# A Hubbard dimer and its Kohn–Sham potential, inferred from a charge oscillation

## Model and readings

**Lecturer:** Two electrons share two equivalent sites with one orbital each, a model of a double quantum dot in a semiconductor. Their spins form a singlet, so the spatial state is a symmetric combination of $|11\rangle$, $|12\rangle$, $|21\rangle$ and $|22\rangle$, where the entries name the sites of the two electrons. The Hamiltonian is

$$\hat H=-T\hat B+U\hat D+\tfrac12\Delta v_{\rm ext}\,\Delta\hat n .$$

With Pauli matrices acting on each electron's site label, $\hat B=\sigma_x^{(1)}+\sigma_x^{(2)}$ is the bond order and $\Delta\hat n=\sigma_z^{(1)}+\sigma_z^{(2)}$ is the occupation of site 1 minus that of site 2. The double occupancy $\hat D$ projects on $|11\rangle$ and $|22\rangle$. The hopping $T$ and the repulsion $U$ are positive, and each $\Delta v$ is a potential energy on site 1 minus that on site 2. A prime means $\hbar\,d/dt$.

The field is off, $\Delta v_{\rm ext}=0$, and the state is a superposition of the two lowest singlets, with weight $0<p<1$ on the upper one. Counted from a maximum, the imbalance is $\Delta n=A\cos(2\pi t/\tau)$. These readings were made for the exercise and rounded as data are. Their standard errors are taken as independent.

| Quantity | Reading | Standard error |
|---|---|---|
| Period $\tau$ | 2.240 ps | 0.005 ps |
| Amplitude $A$ | 0.758 | 0.008 |
| Double occupancy $D$ | 0.453 | 0.005 |
| Bond order $B$ | 0.9 | 0.1 |

Find $T$, $U$, $p$ and the time-dependent Kohn–Sham potential.

**Student:** The potential is supposed to follow from the density, and $A$ and $\tau$ give me the density at all times. Why should I need the other two readings?

**Lecturer:** The map from density to potential contains $T$, which you don't know. Solve the forward problem and see how much the density says about it.

## From parameters to readings

**Student:** I take the singlet basis $|S\rangle=(|12\rangle+|21\rangle)/\sqrt2$ and $|\pm\rangle=(|11\rangle\pm|22\rangle)/\sqrt2$. Then $\hat B$ exchanges $|S\rangle$ and $|+\rangle$ with a factor 2 and annihilates $|-\rangle$. The operator $\Delta\hat n$ exchanges $|+\rangle$ and $|-\rangle$ with a factor 2 and annihilates $|S\rangle$. So $|-\rangle$ is an eigenstate with energy $U$. For the ground state $\cos\theta\,|S\rangle+\sin\theta\,|+\rangle$, the two rows of the eigenvalue equation give

$$E_0=-2T\tan\theta,\qquad U-E_0=2T\cot\theta .$$

The trace puts the third singlet at $U-E_0$, above $U$, so $|-\rangle$ is the first excited singlet.

**Lecturer:** Call the gap $E=U-E_0=2\pi\hbar/\tau$ and put $s=\tan^2\theta$. Your two equations become

$$T=\tfrac12E\sqrt s,\qquad U=E(1-s),\qquad E^2-4T^2=UE. \tag{1}$$

Positive $U$ means $s<1$. Up to an overall phase, the state is

$$|\Psi(t)\rangle=\sqrt{1-p}\,\big(\cos\theta\,|S\rangle+\sin\theta\,|+\rangle\big)+\sqrt p\,e^{-iEt/\hbar}|-\rangle .$$

Write $w=(1-p)\sin^2\theta$ for the weight of $|+\rangle$. The weight of $|S\rangle$ is $1-D$, and the expectation values give

$$A=4\sqrt{pw},\qquad D=p+w,\qquad B=4\sqrt{w(1-D)},\qquad s=\frac{w}{1-D}. \tag{2}$$

**Student:** Neither $\hat D$ nor $\hat B$ commutes with $\hat H$. How can you quote them without a time?

**Lecturer:** Neither connects $|-\rangle$ to the ground state, so the oscillating cross terms vanish in this superposition.

Now return to your objection. The period gives $E$ = 1.846 meV. The amplitude is $A=4\sqrt{p(1-p)}\sin\theta$, and any $\theta$ with $\sin\theta\ge A/2$ can be matched by some $p$. Together with $s<1$, the density therefore allows the whole interval

$$\frac{AE}{2\sqrt{4-A^2}}\le T<\frac E2 ,$$

which runs from 0.378 meV to 0.923 meV.

## From readings to parameters

**Student:** Then I add $D$. By (2), $p$ and $w$ have the sum $D$ and the product $A^2/16$, so they are the two roots of a quadratic:

$$\tfrac12(D\pm r),\qquad r=\sqrt{D^2-A^2/4}. \tag{3}$$

But nothing tells me which root is $p$. Three readings for three unknowns haven't settled it.

**Lecturer:** They haven't. Equation (3) requires $A\le2D$, which the readings satisfy, and it leaves two assignments. Carry both through (1) and (2).

| Assignment | $p$ | $s$ | $T$ (meV) | $U$ (meV) | Predicted $B$ |
|---|---|---|---|---|---|
| $p>w$ | 0.351 | 0.187 | 0.399 | 1.50 | 0.947 |
| $p<w$ | 0.102 | 0.641 | 0.739 | 0.663 | 1.75 |

Both have $s<1$, and both reproduce $\tau$, $A$ and $D$. The bond order decides between them: the first prediction misses its reading by 0.47 times the reading's error, the second by 8.5 times. We adopt $p=(D+r)/2$ and $w=(D-r)/2$, and make no further use of $B$.

## Inverting the Kohn–Sham equation

**Lecturer:** The Kohn–Sham system has two noninteracting electrons in one orbital, with the same hopping $T$ and the Hamiltonian

$$\hat h=-T\sigma_x+\tfrac12\Delta v_s(t)\,\sigma_z .$$

Describe the orbital by $x=\langle\sigma_x\rangle$, $y=\langle\sigma_y\rangle$ and $z=\langle\sigma_z\rangle$. Normalisation gives $x^2+y^2+z^2=1$, and double occupation gives $\Delta n=2z$. From $\langle\sigma\rangle'=i\langle[\hat h,\sigma]\rangle$,

$$x'=-\Delta v_s\,y,\qquad y'=\Delta v_s\,x+2Tz,\qquad z'=-2Ty. \tag{4}$$

**Student:** The equation for $z$ doesn't contain the potential, so how can the density determine it?

**Lecturer:** Through the second derivative. The last equation fixes $y=-\Delta n'/(4T)$. Differentiate it and insert the middle equation:

$$\Delta n''+4T^2\Delta n=-4Tx\,\Delta v_s. \tag{5}$$

Normalisation supplies $x$:

$$16T^2x^2=4T^2(4-\Delta n^2)-\Delta n'^2\equiv R(t). \tag{6}$$

The initial orbital must reproduce $\Delta n(0)$ and $\Delta n'(0)$, which leaves the sign of $x$ open. We choose $x>0$, the sign it has in the Kohn–Sham ground state. As long as $R>0$, continuity preserves that sign, and

$$\boxed{\Delta v_s(t)=-\frac{\Delta n''+4T^2\Delta n}{\sqrt{4T^2(4-\Delta n^2)-\Delta n'^2}}} \tag{7}$$

on the interval where

$$|\Delta n'|<2T\sqrt{4-\Delta n^2}. \tag{8}$$

The other initial sign reverses $\Delta v_s$. The Hartree-exchange-correlation potential is defined by $\Delta v_{\rm Hxc}=\Delta v_s-\Delta v_{\rm ext}$.

**Student:** You have shown that a potential, if there is one, must be (7). You haven't shown that it produces the density.

**Lecturer:** Take any twice continuously differentiable $\Delta n(t)$ that obeys (8), and construct $z$, $y$, $x$ and $\Delta v_s$ as above. The last two equations of (4) hold by construction. Differentiating the normalisation gives

$$xx'=-yy'-zz'=-\Delta v_s\,xy ,$$

and since $x\ne0$, the first holds as well. So (8) is sufficient for the density to be representable by a potential. If the inequality is reversed, (6) demands $x^2<0$, and no normalised orbital has that density and that rate of change.

## The bound for this oscillation

**Student:** Then our readings might describe a density with no Kohn–Sham potential at all.

**Lecturer:** Insert $\Delta n=A\cos\varphi$ with $\varphi=Et/\hbar$:

$$R=4T^2(4-A^2)\cos^2\varphi+(16T^2-A^2E^2)\sin^2\varphi. \tag{9}$$

Since $A<2$, this is positive at all times if and only if

$$\eta\equiv\frac{AE}{4T}<1 .$$

The density thus sets a critical hopping $T_c=AE/4$, here 0.350 meV. With (1) and (2),

$$\eta^2=\frac{A^2}{4s}=4p(1-D)<4D(1-D)\le1 ,$$

because $p<D$. Every superposition of our kind satisfies the bound when the two systems share the same hopping. Ours has $\eta$ = 0.876.

**Student:** A bound that can't be broken seems empty to me.

**Lecturer:** It constrains the hopping you give the Kohn–Sham system. Suppose you had guessed a value $T_s<T_c$ and used it in place of $T$ in (7) and (9). The second coefficient in (9) is then negative, so $R$ falls through a simple zero during the first quarter period, at the time $t_b$ given by

$$\tan^2\frac{Et_b}{\hbar}=\frac{4T_s^2(4-A^2)}{A^2E^2-16T_s^2}.$$

The numerator of (7) has magnitude $(E^2-4T_s^2)A\cos\varphi$, which is nonzero there because $T_s<T_c<E/2$. The potential diverges as $(t_b-t)^{-1/2}$, and no orbital follows the density beyond $t_b$. For an assumed $T_s$ = 0.30 meV, this happens at 0.355 ps.

**Student:** And at equality? Your formula divides by zero, but that needn't mean the potential does.

**Lecturer:** At $x=0$ the potential drops out of (5), so a finite potential requires $\Delta n''+4T_s^2\Delta n$ to vanish at the same instant. For $T_s=T_c$ it does. Then (4) is solved by $x=\tfrac12\sqrt{4-A^2}\cos\varphi$, $y=\sin\varphi$ and the constant potential $\tfrac12E\sqrt{4-A^2}$. Here $x$ changes sign at the quarter period, so (7) with its positive root ceases to apply. This is why (8) is a strict inequality.

## The potential and its memory

**Student:** Back to the inferred $T$. The field is off, so $\Delta v_{\rm Hxc}=\Delta v_s$. I use $\Delta n''=-E^2\Delta n$, $\Delta n'^2=E^2(A^2-\Delta n^2)$ and (1), and get

$$\Delta v_{\rm Hxc}=\frac{UE\,\Delta n}{\sqrt{16T^2(1-\eta^2)+UE\,\Delta n^2}}. \tag{10}$$

It increases with $\Delta n$. Its peak $V$, reached at $\Delta n=A$, and its slope $\kappa$ at $\Delta n=0$ are

$$V=\frac{UEA}{2T\sqrt{4-A^2}},\qquad \kappa=\frac{UE}{4T\sqrt{1-\eta^2}}. \tag{11}$$

But (10) is a function of the instantaneous density. That looks adiabatic to me. Where is the memory?

**Lecturer:** In $\eta$. Keep $T$ and $U$, and prepare a superposition with another amplitude. When the two oscillations pass through the same nonzero $\Delta n$, equation (10) gives them different potentials. No single function of the instantaneous density can serve both. The two runs differ in their past densities and in their initial states, and this comparison does not separate those two dependences.

**Student:** Then I make the amplitude small by letting $p\to0$. The state approaches the ground state, $\eta$ drops out, and I should recover the adiabatic approximation.

**Lecturer:** Test that. The adiabatic approximation evaluates the dimer's ground-state Hartree-exchange-correlation potential at the instantaneous density, so its slope at $\Delta n=0$ is a static response coefficient. Drive the ground state with a weak $\Delta v_{\rm ext}$ at angular frequency $\Omega/\hbar$. The operator $\Delta\hat n$ connects the ground state to $|-\rangle$, with matrix element $2\sin\theta$, and to no other state. First-order perturbation theory gives the ratio of $\Delta n$ to the driving potential, for the interacting and the Kohn–Sham system, as

$$\chi=-\frac{4E\sin^2\theta}{E^2-\Omega^2},\qquad \chi_s=-\frac{4T}{4T^2-\Omega^2}.$$

The ratio of $\Delta v_{\rm Hxc}$ to $\Delta n$ is the kernel

$$f(\Omega)=\frac1{\chi_s}-\frac1\chi=\frac{\Omega^2-4T^2}{4T}+\frac{E^2-\Omega^2}{4E\sin^2\theta}.$$

The adiabatic slope is therefore

$$\kappa_{\rm ad}=f(0)=E\left(\frac{1+s}{4s}-\frac{\sqrt s}{2}\right), \tag{12}$$

or 2.53 meV. Your small oscillation still runs at $\Omega=E$. Its slope is $f(E)=UE/(4T)$, which is the limit $\eta\to0$ of (11) and equals 1.73 meV.

For our parameters the frequency dependence lowers the slope by the factor $f(E)/f(0)$ = 0.686. The finite amplitude raises it by $1/\sqrt{1-\eta^2}$ = 2.07. Together they give $\kappa/\kappa_{\rm ad}$ = 1.42.

The potential $\Delta v_{\rm Hxc}$ of (10) is plotted against $\Delta n$ over the whole swing, $A$ = 0.758, for the inferred $T$ = 0.399 meV and $U$ = 1.50 meV, together with straight lines of slopes $\kappa_{\rm ad}$ and $f(E)$. It passes through $\Delta n=0$ more steeply than either line, then bends over and reaches ±1.42 meV at the turning points, where it lies between them.

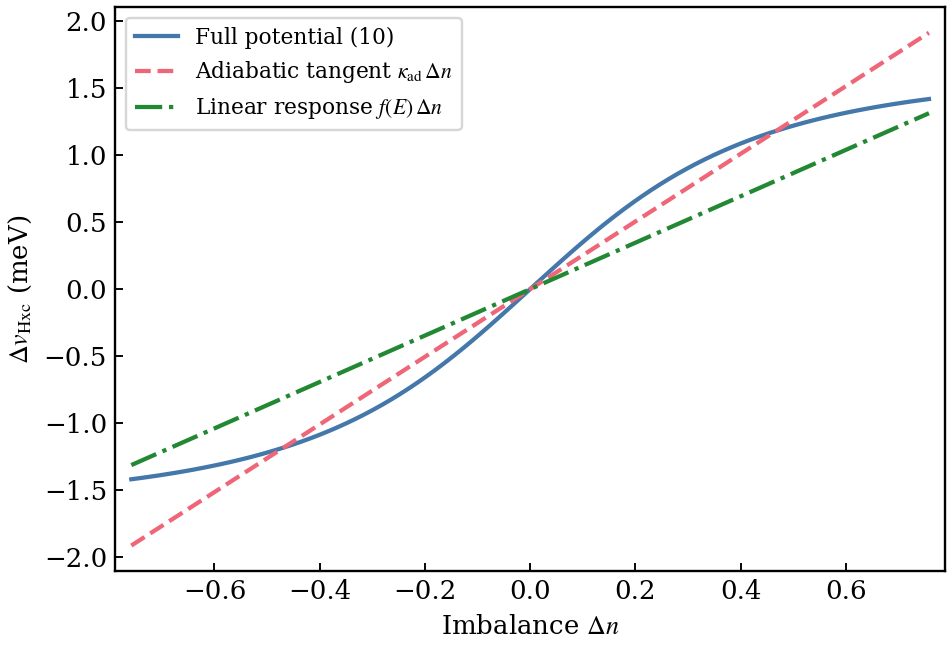

## How the errors carry through

**Student:** That ratio rests on a difference under a square root in (3) and another in (11). I don't trust it without an error bar.

**Lecturer:** We propagate the errors to first order. Differentiate $w^2-Dw+A^2/16=0$, use $D-2w=r$, and then use $p=D-w$:

$$dw=\frac{A\,dA/8-w\,dD}{r},\qquad dp=\frac{p\,dD-A\,dA/8}{r}. \tag{13}$$

Since $A^2=16pw$ and $s=w/(1-D)$,

$$d\ln s=a\,\frac{dA}{A}+b\,dD,\qquad a=\frac{2p}{r},\qquad b=\frac1{1-D}-\frac1r. \tag{14}$$

Here $a$ = 2.83 and $b$ = −2.20. Both grow without limit as $r\to0$, where the two assignments merge. Write $\epsilon$ for a standard error. Independent contributions add in quadrature, so (13) gives $p$ = 0.351 ± 0.008, and (14) gives $\epsilon_{\ln s}$ = 0.032.

**Student:** Then I find the errors of $T$ and $U$ from (1) and add those in quadrature in (11).

**Lecturer:** They are not independent. An increase in $s$ raises $T$ and lowers $U$, while an increase in $\tau$ lowers both. The covariance of their logarithms is

$$\left(\frac{\epsilon_\tau}{\tau}\right)^2-\frac{s}{2(1-s)}\,\epsilon_{\ln s}^2 ,$$

which corresponds to a correlation coefficient of −0.91. Go back to the independent readings instead. Express each quantity $Q$ through $E$, $A$ and $s$, and write

$$d\ln Q=-k\,\frac{d\tau}{\tau}+\lambda\,\frac{dA}{A}-\mu\,d\ln s .$$

Inserting (14) before squaring gives

$$\left(\frac{\epsilon_Q}{Q}\right)^2=k^2\left(\frac{\epsilon_\tau}{\tau}\right)^2+(\lambda-\mu a)^2\left(\frac{\epsilon_A}{A}\right)^2+\mu^2b^2\epsilon_D^2. \tag{15}$$

Every energy is proportional to $E$ and has $k=1$, while $\eta=A/(2\sqrt s)$ has $k=0$. For $V$ and $\kappa$, use $UE/T=2E(1-s)/\sqrt s$. The square root in $\kappa$ contributes $g\,d\ln\eta$, with $g=\eta^2/(1-\eta^2)$, here 3.29. This second amplification factor diverges at the representability bound. Logarithmic differentiation of (1), (11) and (12) gives the coefficients.

| $Q$ | $\lambda$ | $\mu$ | Result |
|---|---|---|---|
| $T$ | $0$ | $-\frac12$ | (0.399 ± 0.006) meV |
| $U$ | $0$ | $\frac{s}{1-s}$ | (1.501 ± 0.011) meV |
| $\eta$ | $1$ | $\frac12$ | 0.876 ± 0.006 |
| $V$ | $\frac4{4-A^2}$ | $\frac s{1-s}+\frac12$ | (1.42 ± 0.02) meV |
| $\kappa$ | $g$ | $\frac s{1-s}+\frac{1+g}2$ | (3.59 ± 0.16) meV |
| $\kappa_{\rm ad}$ | $0$ | $\frac{E}{4\kappa_{\rm ad}}\left(\frac1s+\sqrt s\right)$ | (2.53 ± 0.08) meV |

**Student:** Something is wrong with $\eta$. Its amplitude coefficient is $\lambda-\mu a=1-p/r=-w/r$, which is negative. A larger oscillation ought to bring us closer to the bound.

**Lecturer:** It does at fixed $T$. Here $T$ is inferred from the same reading, and at fixed $D$ and $\tau$ it responds with $\partial\ln T/\partial\ln A=p/r$ = 1.41. The inferred hopping grows faster than the amplitude, so $\eta=AE/(4T)$ falls. The amplitude also makes the largest of the three contributions to the error of $T$, so it is the reading to improve if you want a better hopping.

**Student:** And the ratio I doubted?

**Lecturer:** For $\kappa/\kappa_{\rm ad}$, subtract the two sets of coefficients before using (15). The period cancels, and part of the dependence on $s$ cancels too. The result is 1.42 ± 0.02, with a smaller relative error than either slope. It lies more than ten standard errors above 1, so within this model the errors of the readings do not account for the departure from the adiabatic slope.

**Student:** Does the inference return the parameters behind the readings?

**Lecturer:** The readings were rounded from (1) and (2) with the assumed model values $T$ = 0.40 meV, $U$ = 1.50 meV and $p$ = 0.35. Each lies within one standard error of its inferred value. With the inferred parameters the density obeys (8) at all times, and the Kohn–Sham orbital with $x>0$ reproduces it under the potential (10), which swings between ±1.42 meV although the external field is zero.